# The Uehling potential of a point charge

**Conventions.** $\hbar=c=1$, metric $(+,-,-,-)$, $e^2=4\pi\alpha$. The electron mass is $m$. A static point nucleus carries charge $+Ze$, and the bound particle carries $-e$ and is not an electron. Momentum transfer is $q$, with $Q=|\mathbf q|$. Radiative effects are kept to one electron loop.

## Problem 1. The loop tensor

Evaluate the electron loop in $D$ dimensions and show that it is transverse.

**Solution.** The closed fermion loop gives a factor $-1$, so

$$i\Pi^{\mu\nu}(q)=-(-ie)^2\int\!\frac{d^Dk}{(2\pi)^D}\,\mathrm{tr}\!\left[\gamma^\mu\frac{i(\not k+m)}{k^2-m^2}\gamma^\nu\frac{i(\not p+m)}{p^2-m^2}\right],\qquad p=k+q .$$

With $\mathrm{tr}\,\mathbb 1=4$, the trace of the numerators without their factors $i$ is

$$4\left[k^\mu p^\nu+k^\nu p^\mu-g^{\mu\nu}(k\cdot p-m^2)\right],$$

and the prefactor is $-e^2$. Combine the denominators with a Feynman parameter $x$:

$$\frac{1}{(k^2-m^2)(p^2-m^2)}=\int_0^1\!\frac{dx}{(l^2-\Delta)^2},\qquad l=k+xq,\qquad \Delta=m^2-x(1-x)q^2 .$$

Insert $k=l-xq$ and $p=l+(1-x)q$. Terms odd in $l$ integrate to zero, and $l^\mu l^\nu\to g^{\mu\nu}l^2/D$. The bracket becomes

$$\left(\tfrac2D-1\right)g^{\mu\nu}l^2-2x(1-x)q^\mu q^\nu+g^{\mu\nu}\left[m^2+x(1-x)q^2\right].$$

After Wick rotation the two integrals needed are

$$\int\!\frac{d^Dl}{(2\pi)^D}\frac{1}{(l^2-\Delta)^2}=\frac{i\,\Gamma(2-\frac D2)}{(4\pi)^{D/2}}\Delta^{D/2-2},$$

$$\int\!\frac{d^Dl}{(2\pi)^D}\frac{l^2}{(l^2-\Delta)^2}=-\frac{i}{(4\pi)^{D/2}}\frac D2\,\Gamma(1-\tfrac D2)\,\Delta^{D/2-1}.$$

Since $(1-\frac D2)\Gamma(1-\frac D2)=\Gamma(2-\frac D2)$, the $l^2$ term acts as $-g^{\mu\nu}\Delta$ multiplying the first integral. The coefficient of $g^{\mu\nu}$ is then

$$-\Delta+m^2+x(1-x)q^2=2x(1-x)q^2 .$$

Hence $\Pi^{\mu\nu}=(q^2g^{\mu\nu}-q^\mu q^\nu)\,\Pi(q^2)$ with

$$\Pi(q^2)=-\frac{8e^2}{(4\pi)^{D/2}}\,\Gamma(2-\tfrac D2)\int_0^1\!dx\,x(1-x)\,\Delta^{D/2-2}.$$

## Problem 2. Charge renormalisation

Define $e$ by the Coulomb force at $q^2\to0$ and find the finite correction to photon exchange at spacelike $q$.

**Solution.** Between conserved currents the $q^\mu q^\nu$ terms drop out. One loop insertion multiplies the photon propagator by

$$(iq^2\Pi)\left(\frac{-i}{q^2}\right)=\Pi ,$$

so exchange is proportional to $e_0^2[1+\Pi(q^2)]/q^2$, where $e_0$ is the bare charge. The definition of $e$ reads $e^2=e_0^2[1+\Pi(0)]$. To this order,

$$e_0^2[1+\Pi(q^2)]=e^2[1+\hat\Pi(q^2)],\qquad \hat\Pi(q^2)=\Pi(q^2)-\Pi(0).$$

Put $D=4-2\epsilon$. In the difference the pole cancels:

$$\Gamma(\epsilon)\left(\Delta^{-\epsilon}-m^{-2\epsilon}\right)\to-\ln\frac{\Delta}{m^2}\qquad(\epsilon\to0).$$

The scale that keeps $e$ dimensionless in $D$ dimensions cancels in this limit too. A static source transfers no energy, so $q^2=-Q^2$ and

$$\hat\Pi(-Q^2)=\frac{2\alpha}{\pi}\int_0^1\!dx\,x(1-x)\ln\!\left[1+x(1-x)\frac{Q^2}{m^2}\right].$$

This is positive for $Q>0$: the interaction strengthens as the momentum transfer grows from zero.

## Problem 3. A sum over massive exchanges

Show that

$$\hat\Pi(-Q^2)=\frac{2\alpha}{3\pi}\int_1^\infty\!dt\,\rho(t)\,\frac{Q^2}{Q^2+4m^2t^2},\qquad \rho(t)=\left(1+\frac1{2t^2}\right)\frac{\sqrt{t^2-1}}{t^2}.$$

**Solution.** Set $x=(1+v)/2$. The integrand is even in $v$, so the $x$-integral equals

$$\int_0^1\!dv\,\frac{1-v^2}{4}\ln\!\left[1+(1-v^2)\frac{Q^2}{4m^2}\right].$$

Integrate by parts with the antiderivative $(v-v^3/3)/4$. The boundary terms vanish: the logarithm is zero at $v=1$, the antiderivative at $v=0$. What remains is

$$\frac12\int_0^1\!dv\,v^2\left(1-\frac{v^2}{3}\right)\frac{Q^2}{4m^2+(1-v^2)Q^2}.$$

Now let $t=1/\sqrt{1-v^2}$. Then

$$v^2=\frac{t^2-1}{t^2},\qquad dv=\frac{dt}{t^2\sqrt{t^2-1}},\qquad 1-\frac{v^2}{3}=\frac23\left(1+\frac{1}{2t^2}\right).$$

The denominator becomes $(Q^2+4m^2t^2)/t^2$, and the integral turns into

$$\frac13\int_1^\infty\!dt\,\rho(t)\,\frac{Q^2}{Q^2+4m^2t^2}.$$

Multiplication by $2\alpha/\pi$ gives the claim. Each $t$ contributes an exchange of mass $2mt$, which starts at the pair threshold $2m$.

## Problem 4. The potential in space

Find the correction $\delta V(r)$ to the Coulomb energy $-Z\alpha/r$.

**Solution.** In momentum space the Coulomb energy is $-4\pi Z\alpha/Q^2$. Its correction is

$$\delta V(Q)=-\frac{4\pi Z\alpha}{Q^2}\,\hat\Pi(-Q^2)=-Z\alpha\,\frac{2\alpha}{3\pi}\int_1^\infty\!dt\,\rho(t)\,\frac{4\pi}{Q^2+4m^2t^2}.$$

For $M>0$,

$$\int\!d^3r\,e^{-i\mathbf q\cdot\mathbf r}\,\frac{e^{-Mr}}{r}=\frac{4\pi}{Q}\int_0^\infty\!dr\,e^{-Mr}\sin Qr=\frac{4\pi}{Q^2+M^2}.$$

With $M=2mt$ this gives, for $r>0$, the **Uehling potential**

$$\boxed{\delta V(r)=-\frac{Z\alpha}{r}\,\frac{2\alpha}{3\pi}\int_1^\infty\!dt\,e^{-2mrt}\left(1+\frac{1}{2t^2}\right)\frac{\sqrt{t^2-1}}{t^2}}$$

It has the sign of the Coulomb energy, so it adds to the attraction at every $r$.

## Problem 5. Short and long distance

Write $V=-(Z\alpha/r)[1+\delta(r)]$ with $\delta=\frac{2\alpha}{3\pi}J(y)$, $y=mr$ and $J(y)=\int_1^\infty dt\,e^{-2yt}\rho(t)$. Find $\delta$ for $y\ll1$ and for $y\gg1$.

**Solution, $y\ll1$.** Since $\rho(t)=1/t+O(t^{-5})$ at large $t$, split off $1/t$:

$$J(y)=\int_1^\infty\!\frac{dt}{t}\,e^{-2yt}+\int_1^\infty\!dt\,e^{-2yt}\left[\rho(t)-\frac1t\right].$$

The first term is the exponential integral $E_1(2y)=-\gamma_E-\ln 2y+O(y)$. In the second, $y\to0$ may be taken under the integral. The antiderivatives

$$\int\!\frac{\sqrt{t^2-1}}{t^2}dt=\operatorname{arcosh}t-\frac{\sqrt{t^2-1}}{t},\qquad \int\!\frac{\sqrt{t^2-1}}{2t^4}dt=\frac{(t^2-1)^{3/2}}{6t^3}$$

give, up to a large cutoff $T$, the value $\ln 2T-1+\frac16$. Subtracting $\ln T$ leaves $\ln2-\frac56$. Therefore

$$\delta(r)\to\frac{2\alpha}{3\pi}\left[\ln\frac{1}{mr}-\gamma_E-\frac56\right]\qquad(mr\to0).$$

At $mr=$ 0.01 this gives $\delta=$ 0.004947, while the full integral gives 0.004983.

**Solution, $y\gg1$.** The exponential confines $t$ to the neighbourhood of 1. With $t=1+w$,

$$\rho=\frac32\sqrt{2w}\left[1-\frac{29}{12}w+O(w^2)\right].$$

Use $\int_0^\infty dw\,\sqrt w\,e^{-2yw}=\frac{\sqrt\pi}{2}(2y)^{-3/2}$. The mean of $w$ with this weight is $3/(4y)$, so

$$J(y)=\frac{3\sqrt\pi}{8}\,\frac{e^{-2y}}{y^{3/2}}\left[1-\frac{29}{16y}+O(y^{-2})\right],$$

$$\delta(r)\to\frac{\alpha\,e^{-2mr}}{4\sqrt\pi\,(mr)^{3/2}}\qquad(mr\to\infty).$$

The range of the correction is set by $1/(2m)$.

## Problem 6. Averages in the $n=2$ states

A nonrelativistic particle with reduced mass $m_r$ moves in $-Z\alpha/r$. Its Bohr radius is $a=1/(Z\alpha m_r)$. Find the first-order splitting $\Delta E=E_{2P}-E_{2S}$ due to $\delta V$.

**Solution.** The radial densities are

$$R_{20}^2=\frac{1}{2a^3}\left(1-\frac{r}{2a}\right)^2e^{-r/a},\qquad R_{21}^2=\frac{r^2}{24a^5}\,e^{-r/a}.$$

For one exchange of mass $M$ put $b=Ma$. Elementary integrals give

$$\left\langle\frac{e^{-Mr}}{r}\right\rangle_{2S}=\frac{1+2b^2}{4a(1+b)^4},\qquad \left\langle\frac{e^{-Mr}}{r}\right\rangle_{2P}=\frac{1}{4a(1+b)^4}.$$

The $2S$ average is larger for every $b>0$. As $\delta V$ is attractive, $2S$ is lowered more and $\Delta E>0$. The unperturbed levels coincide, so the difference of the shifts is the whole splitting in this model. With $b=\kappa t$,

$$\boxed{\Delta E=\frac{\alpha(Z\alpha)^2m_r}{3\pi}\int_1^\infty\!dt\,\rho(t)\,\frac{\kappa^2t^2}{(1+\kappa t)^4},\qquad \kappa=2ma=\frac{2m}{Z\alpha m_r}}$$

**Contact limit.** For $\kappa\gg1$ the fraction tends to $1/(\kappa t)^2$. Since $\int_1^\infty dt\,\rho/t^2=\frac13+\frac1{15}=\frac25$,

$$\Delta E\to\Delta E_{\rm c}=\frac{\alpha(Z\alpha)^4m_r^3}{30\pi m^2}.$$

Because $(1+\kappa t)^4>(\kappa t)^4$, the contact value exceeds the full one at every finite $\kappa$.

## Problem 7. The 2P–2S splitting of muonic hydrogen

Apply the result to a model of muonic hydrogen: a point proton, $Z=1$, and a muon with an assumed mass of 206.8 electron masses. Spin, relativistic corrections and the proton's size are left out.

**Solution.** Restore units through $a=\hbar/(\alpha m_rc)$ and $m_r\to m_rc^2$ in the energy. The reduced mass is

$$m_r=\frac{m_\mu m_p}{m_\mu+m_p}.$$

| Quantity | Value |
|---|---|
| $m_r/m$ | 185.9 |
| Bohr radius $a$ | 285 fm |
| electron length $\hbar/(mc)$ | 386 fm |
| $\kappa$ | 1.475 |
| $\delta(r)$ at $r=a$ | 1.24 × 10⁻⁴ |
| prefactor $\alpha^3m_rc^2/(3\pi)$ | 3916 meV |
| integral over $t$ | 0.05237 |

Since $\kappa<2$, the condition $\kappa\gg1$ of the contact limit is not met, and the integral over $t$ is evaluated in full. The shifts are

- $2S$: −219.6 meV
- $2P$: −14.58 meV

and their difference is

$$\Delta E=E_{2P}-E_{2S}=$$ **205.1 meV**.

The contact formula would give 720.4 meV, which is 3.51 times the full value.

The plot below shows the full splitting and its contact limit against $\kappa$, both divided by the prefactor $\alpha(Z\alpha)^2m_r/(3\pi)$, with the muonic-hydrogen value $\kappa=$ 1.475 marked. The two curves approach each other at large $\kappa$. Towards small $\kappa$ the full result rises much more slowly than the contact limit, and at the marked value the two are already well apart.

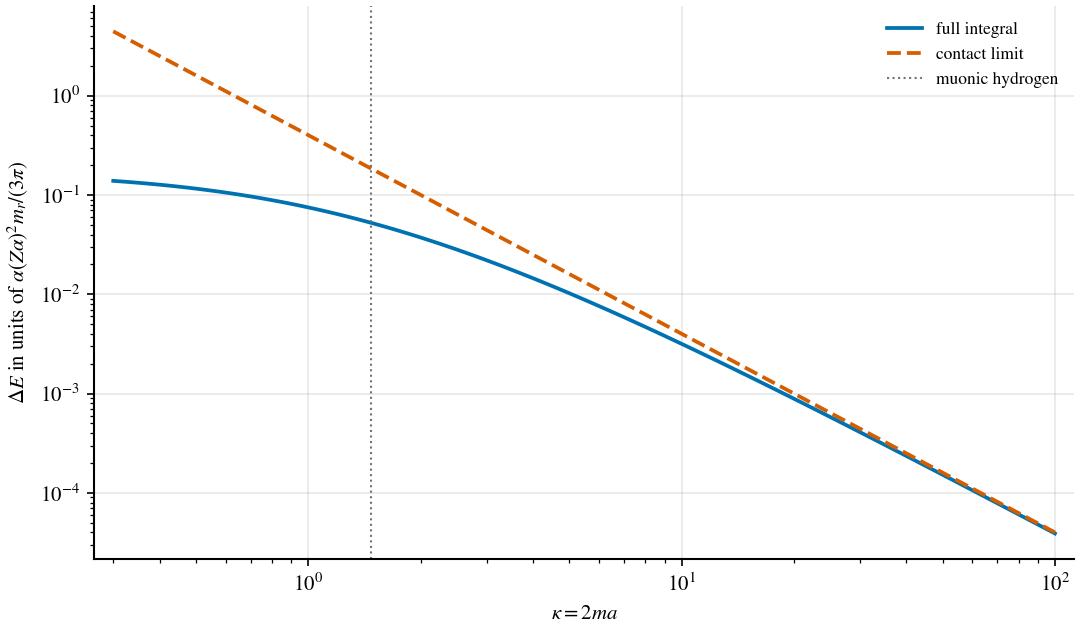

**Check in momentum space.** With $s=Qa$, the Fourier transforms of the densities, averaged over the orientation of the $2P$ state, are

$$F_{2S}=\frac{1-3s^2+2s^4}{(1+s^2)^4},\qquad F_{2P}=\frac{1-s^2}{(1+s^2)^4}.$$

The splitting follows directly from the $\hat\Pi$ of Problem 2, without the integral over masses:

$$\Delta E=\frac{2Z\alpha}{\pi a}\int_0^\infty\!ds\,\hat\Pi\!\left(-\frac{s^2}{a^2}\right)\frac{2s^2(s^2-1)}{(1+s^2)^4}.$$

Its value is 205.1 meV, in agreement with the integral over $t$.